Dear colleague,

The mean state of your stochastic junction follows a hyperbolic tangent of the easy-axis bias. Below I derive that law, the time over which the junction relaxes to it, and the scatter of a finite recording.

\section*{Premises and conventions}

The free layer is an in-plane ellipse with a uniform magnetization of fixed length and direction $\mathbf m=(m_x,m_y,m_z)$, $|\mathbf m|=1$. The $x$ axis is the long axis of the ellipse, $z$ is the film normal, and the reference layer points along $+x$. A flux density $B$ acts along $x$. It includes any stray field, and $B>0$ favours the parallel state. With magnetic moment $\mu$ and in-plane anisotropy energy $E_b$, the energy is
\begin{equation}
E=E_b\left(m_y^2+\kappa m_z^2\right)-\mu B m_x ,\qquad \kappa>1 .
\label{energy}
\end{equation}
The condition $\kappa>1$ says that tilting out of the plane costs more than turning within it. I define
\begin{equation}
B_K=\frac{2E_b}{\mu},\qquad x=\frac{B}{B_K},\qquad \Delta=\frac{E_b}{k_BT},
\label{defs}
\end{equation}
so that $\mu B=2E_b x$, and I take $|x|<1$. From here on, $x$ without a subscript role is this reduced bias.

Two premises concern the dynamics. First, the layer hops between its two wells as a memoryless two-state process, with Arrhenius escape rates. Second, both escapes have the same attempt rate $f$ at a given bias.

\section*{The two barriers}

Since $m_y^2+m_z^2=1-m_x^2$, Eq.~(\ref{energy}) becomes
\begin{equation}
\frac{E}{E_b}=g(m_x)+(\kappa-1)m_z^2,\qquad g(u)=1-u^2-2xu .
\label{split}
\end{equation}
The second term is never negative, and it vanishes for rotation in the plane. The function $g$ is concave, with $g'(u)=-2(u+x)$. Its maximum therefore lies at $u=-x$, inside the interval $-1<u<1$, and it falls from there towards both ends. The states $m_x=\pm1$ are thus the two minima, with
\begin{equation}
g(1)=-2x,\qquad g(-1)=2x,\qquad g(-x)=1+x^2 .
\label{levels}
\end{equation}

Every continuous path between the minima passes $m_x=-x$, where its energy is at least $E_b(1+x^2)$. The in-plane path attains this value as its highest energy, so this is the lowest possible pass. Subtracting the energies of the wells gives the barriers for leaving the parallel ($+$) and antiparallel ($-$) states, in units of $k_BT$:
\begin{equation}
\Delta_+=\Delta(1+x)^2,\qquad \Delta_-=\Delta(1-x)^2 .
\label{barriers}
\end{equation}

\section*{From barriers to the mean state}

The escape rates are
\begin{equation}
\Gamma_\pm=f\,e^{-\Delta(1\pm x)^2}=f\,e^{-\Delta(1+x^2)}\,e^{\mp2\Delta x}.
\label{rates}
\end{equation}
Let $s=+1$ in the parallel well and $s=-1$ in the antiparallel well, with probabilities $p_+$ and $p_-$. Probability leaves the parallel well at rate $\Gamma_+p_+$ and enters it at rate $\Gamma_-p_-$:
\begin{equation}
\frac{dp_+}{dt}=-\Gamma_+p_++\Gamma_-p_- .
\label{master}
\end{equation}
Because $p_++p_-=1$, the mean $\langle s\rangle=p_+-p_-$ gives $p_\pm=(1\pm\langle s\rangle)/2$. Inserting this and multiplying by 2 yields
\begin{equation}
\frac{d\langle s\rangle}{dt}=(\Gamma_--\Gamma_+)-(\Gamma_-+\Gamma_+)\langle s\rangle .
\label{meaneq}
\end{equation}
At constant bias the solution is
\begin{equation}
\langle s\rangle(t)=\bar s+\left[\langle s\rangle(0)-\bar s\right]e^{-t/\tau},
\label{relax}
\end{equation}
where $\bar s$ makes the right-hand side of Eq.~(\ref{meaneq}) vanish and $1/\tau=\Gamma_-+\Gamma_+$. In $\bar s$ the common factor of Eq.~(\ref{rates}) cancels:
\begin{equation}
\bar s=\frac{\Gamma_--\Gamma_+}{\Gamma_-+\Gamma_+}
=\frac{e^{2\Delta x}-e^{-2\Delta x}}{e^{2\Delta x}+e^{-2\Delta x}}
=\tanh(2\Delta x),\qquad |x|<1 .
\label{law}
\end{equation}
This is the transfer law. The same factor remains in the relaxation rate,
\begin{equation}
\frac1\tau=2f\,e^{-\Delta(1+x^2)}\cosh(2\Delta x).
\label{tau}
\end{equation}

\section*{What the law says about your junction}

\textbf{Slope.} Differentiation gives $d\bar s/dx=2\Delta(1-\bar s^2)$, which is largest at $x=0$, where it equals $2\Delta$. In terms of the applied field, Eq.~(\ref{defs}) turns the law into
\begin{equation}
\bar s=\tanh\!\left(\frac{\mu B}{k_BT}\right),\qquad |B|<B_K .
\label{moment}
\end{equation}
At fixed moment and temperature, the barrier therefore drops out of the curve of mean state against field. It sets the speed instead: at zero bias $\tau=e^{\Delta}/(2f)$.

\textbf{Attempt rates.} If the two wells had different attempt rates $f_+$ and $f_-$, the ratio of escape rates would be $\Gamma_-/\Gamma_+=(f_-/f_+)e^{4\Delta x}$, and hence
\begin{equation}
\bar s=\tanh\!\left(2\Delta x+\frac12\ln\frac{f_-}{f_+}\right).
\label{unequal}
\end{equation}
Equal attempt rates are what centres the curve at $x=0$.

\textbf{Spin torque.} A field-like torque enters the Landau--Lifshitz--Gilbert equation as an added field. If that field lies along the easy axis, it adds to $B$ and the derivation stands unchanged. An antidamping torque with polarization $\mathbf p$ has an effective field proportional to $\mathbf m\times\mathbf p$. The line integral of this field around a circle of latitude about $\mathbf p$ is not zero, so no energy function represents it. For such a torque, Eq.~(\ref{barriers}) becomes a premise about the escape exponents, with $x$ the effective bias that it defines. If the exponents are instead linear in a reduced current $i$, namely $\Delta(1\pm i)$, the same steps give $\bar s=\tanh(\Delta i)$, with half the slope at the origin.

Escape exponents quadratic in the bias $x$ are compared in the figure with exponents linear in the current $i$, through the mean state that each gives at $\Delta=8$. Both curves pass through zero at the origin and level off towards $\pm1$, but the linear exponents need twice the reduced drive to reach the same mean state.

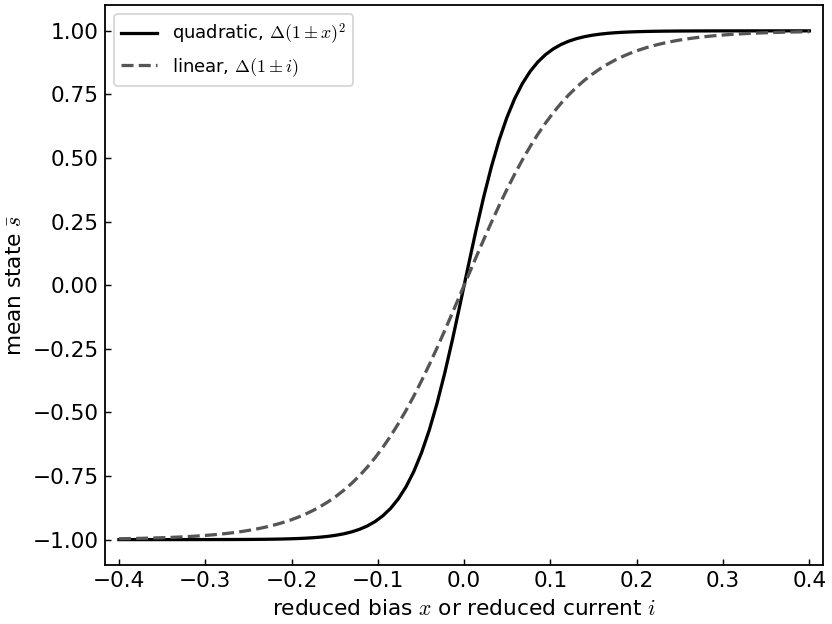

\textbf{Readout.} Let the junction have fixed conductances $G_P$ and $G_{AP}$ in its two states. Its conductance is then linear in $s$, and the average is
\begin{equation}
\langle G\rangle=\frac{G_P+G_{AP}}2+\frac{G_P-G_{AP}}2\,\tanh(2\Delta x).
\label{readout}
\end{equation}

\section*{Scatter of a finite recording}

You measure the average $S$ of $s(t)$ over a window $t_w$. In the stationary state, start from a known value $s_0=\pm1$. By Eq.~(\ref{relax}), the mean a time $u$ later is $\bar s+(s_0-\bar s)e^{-u/\tau}$. Multiplying by $s_0$, averaging over $s_0$ with $s_0^2=1$, and subtracting $\bar s^2$ gives the covariance
\begin{equation}
C(u)=(1-\bar s^2)\,e^{-u/\tau}.
\label{cov}
\end{equation}
The variance of $S$ is the average of $C(|t-t'|)$ over all pairs of times in the window. Pairs with separation between $u$ and $u+du$ occupy an area $2(t_w-u)\,du$, so that
\begin{equation}
\sigma_S^2=\frac{2}{t_w^2}\int_0^{t_w}(t_w-u)\,C(u)\,du
=(1-\bar s^2)\frac{2\tau}{t_w}\left[1-\frac{\tau}{t_w}\left(1-e^{-t_w/\tau}\right)\right].
\label{variance}
\end{equation}
The mean of $S$ is $\bar s$ itself, so a stationary recording estimates the transfer law without bias.

\section*{Numerical illustration}

Take a model in-plane elliptical CoFeB free layer with $\Delta=8$ at 300~K, which means $E_b=207$~meV. I assume an anisotropy field $B_K=15$~mT and an attempt rate $f=1$~ns$^{-1}$. An easy-axis field of 0.5~mT then gives
\begin{equation}
x=0.0333,\qquad \Delta_+=8.54,\qquad \Delta_-=7.48.
\end{equation}
The difference of the barriers is $4\Delta x=1.07$, and the transfer law gives
\begin{equation}
\bar s=\tanh(0.533)=0.488,\qquad p_+=\frac{1+\bar s}{2}=0.744.
\end{equation}
The model junction thus spends 74.4 per cent of its time in the parallel state. Equation~(\ref{tau}) gives a relaxation time $\tau=1.31$~$\mu$s. For a recording of 10~ms, Eq.~(\ref{variance}) gives a standard deviation $\sigma_S=0.0141$ for the measured mean state.

With best regards,

Your theory colleague